# Skewness correction to Gaussian failure rates: merging contacts

## Problem

Two contacts in a positive-tone resist are separated by a dark gap. The part of the gap that decides whether they merge measures 10 nm × 20 nm. At a wavelength of 13.5 nm it absorbs a Poisson-distributed number of photons $n$ with mean $N$ = 100. The contacts merge if $n\ge m$, with $m$ = 150. The pattern holds 10¹⁰ such gaps per cm².

1. Find the mean absorbed dose in the gap and the dose at the merging threshold.
2. Find the merging probability and the expected number of merged pairs per cm². Compare both with a Gaussian estimate.
3. Repeat the comparison of probabilities for a contact that absorbs the same mean number of photons and is missing if $n\le l$, with $l$ = 50.

Convention: the Gaussian has mean $N$ and variance $N$, and its tail is integrated from the threshold itself, without a continuity correction.

## Result

Let $d=|n_{\rm threshold}-N|/N$ be the fractional count margin, with $0<d<1$, and let

$$h(x)=(1+x)\ln(1+x)-x .$$

For $N\to\infty$ at fixed $d$, with integer thresholds,

$$P_{\rm merge}\sim\frac{\sqrt{1+d}}{d\sqrt{2\pi N}}\,e^{-N h(d)},\qquad
P_{\rm miss}\sim\frac{1}{d\sqrt{2\pi N(1-d)}}\,e^{-N h(-d)},$$

$$N h(\pm d)=N\left(\frac{d^2}{2}\mp\frac{d^3}{6}+\frac{d^4}{12}\mp\dots\right).$$

The Gaussian exponent is $Nd^2/2$ on both sides. In this limit the Gaussian therefore understates merging and overstates missing contacts.

For the data above, the merging probability is 1.88 × 10⁻⁶, against a Gaussian estimate of 2.87 × 10⁻⁷.

## Derivation

**Merging.** Write $p_n=e^{-N}N^n/n!$ and $m=N(1+d)$. Factoring the first term out of the tail gives

$$P_{\rm merge}=p_m\left[1+\frac{N}{m+1}+\frac{N^2}{(m+1)(m+2)}+\dots\right].$$

The $k$-th term in the bracket is at most $(1+d)^{-k}$ and tends to this value as $N\to\infty$. By dominated convergence the bracket tends to the geometric sum $(1+d)/d$. Stirling's formula, $m!\sim\sqrt{2\pi m}\,(m/e)^m$, gives

$$p_m\sim\frac{e^{-N+m-m\ln(m/N)}}{\sqrt{2\pi m}}=\frac{e^{-Nh(d)}}{\sqrt{2\pi N(1+d)}} .$$

The product is the stated formula.

**Missing.** With $l=N(1-d)$, the sum runs downwards:

$$P_{\rm miss}=p_l\left[1+\frac{l}{N}+\frac{l(l-1)}{N^2}+\dots\right].$$

Its terms are bounded by $(1-d)^k$ and tend to this value, so the bracket tends to $1/d$. Stirling's formula for $p_l$ completes the result.

**Gaussian.** With $z=d\sqrt N$, the tail is $Q=\tfrac12\operatorname{erfc}(z/\sqrt2)$. Integration by parts gives

$$Q=\frac{e^{-z^2/2}}{z\sqrt{2\pi}}-\int_z^\infty\frac{e^{-t^2/2}}{t^2\sqrt{2\pi}}\,dt .$$

The last integral lies between 0 and $Q/z^2$, so the first term is the limiting form for large $z$. Division yields

$$\frac{P_{\rm merge}}{Q}\sim\sqrt{1+d}\;e^{N[d^2/2-h(d)]},\qquad
\frac{P_{\rm miss}}{Q}\sim\frac{e^{-N[h(-d)-d^2/2]}}{\sqrt{1-d}} .$$

**Sign of the correction.** Since $h(0)=h'(0)=0$ and $h''(x)=1/(1+x)$, two integrations give $h(d)<d^2/2<h(-d)$. The first ratio therefore grows without bound as $N\to\infty$, and the second tends to zero.

**Role of skewness.** The Poisson cumulant generating function $N(e^t-1)$ gives variance $N$ and third central moment $N$. The skewness is thus $\gamma=N/N^{3/2}=1/\sqrt N$, and the cubic term is $Nd^3/6=\gamma z^3/6$.

## Numerical solution

**1. Doses.** The photon energy is $E=hc/\lambda$ = 91.8 eV, where $h$ here is Planck's constant. Dividing the absorbed energy by the gap area $A$ gives

- mean dose $NE/A$ = 45.9 eV/nm²
- threshold dose $mE/A$ = 68.9 eV/nm²

**2. and 3. Probabilities.** Both thresholds have the margin $d$ = 0.50, so $z$ = 5.0. The Gaussian exponent is 12.5, and the cubic term has magnitude 2.08.

| Quantity | Merging | Missing |
|---|---|---|
| Full exponent $Nh(\pm d)$ | 10.8 | 15.3 |
| Limiting formula | 1.95 × 10⁻⁶ | 2.45 × 10⁻⁸ |
| Poisson sum | 1.88 × 10⁻⁶ | 2.40 × 10⁻⁸ |
| Gaussian tail $Q$ | 2.87 × 10⁻⁷ | 2.87 × 10⁻⁷ |

The Poisson sum for merging is 6.57 times the Gaussian value. For missing contacts, the Gaussian value is 11.9 times the Poisson sum.

The Gaussian tail runs between the two Poisson probabilities, and the three curves spread apart as the margin $d$ grows. They are plotted for a fixed mean count $N$ = 100, with the Poisson sums continued smoothly between integer thresholds; the vertical line marks $d$ = 0.50.

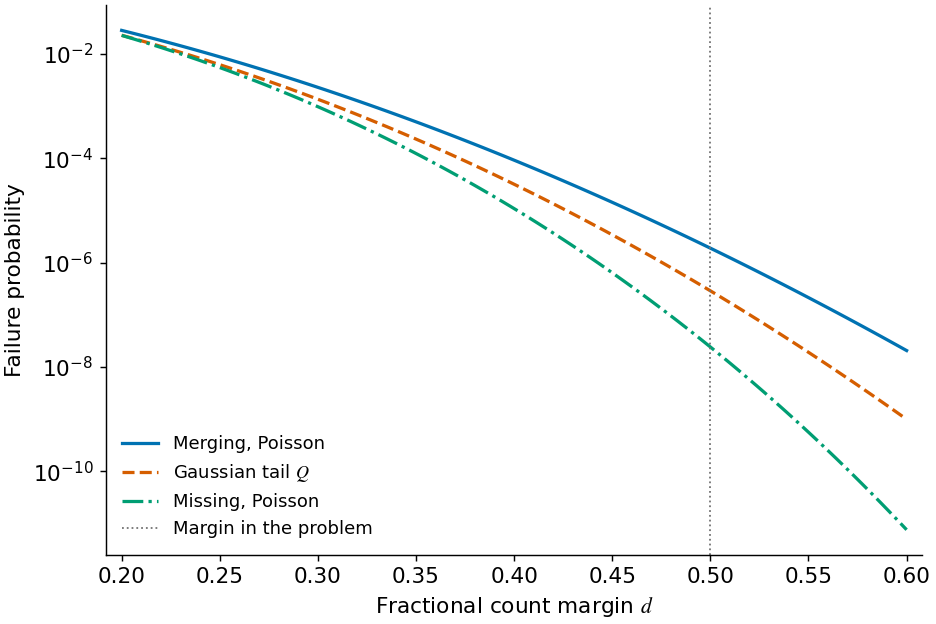

Multiplying the gap density by the merging probability gives the expected number of merged pairs:

- Poisson: 1.88 × 10⁴ per cm²
- Gaussian: 2870 per cm²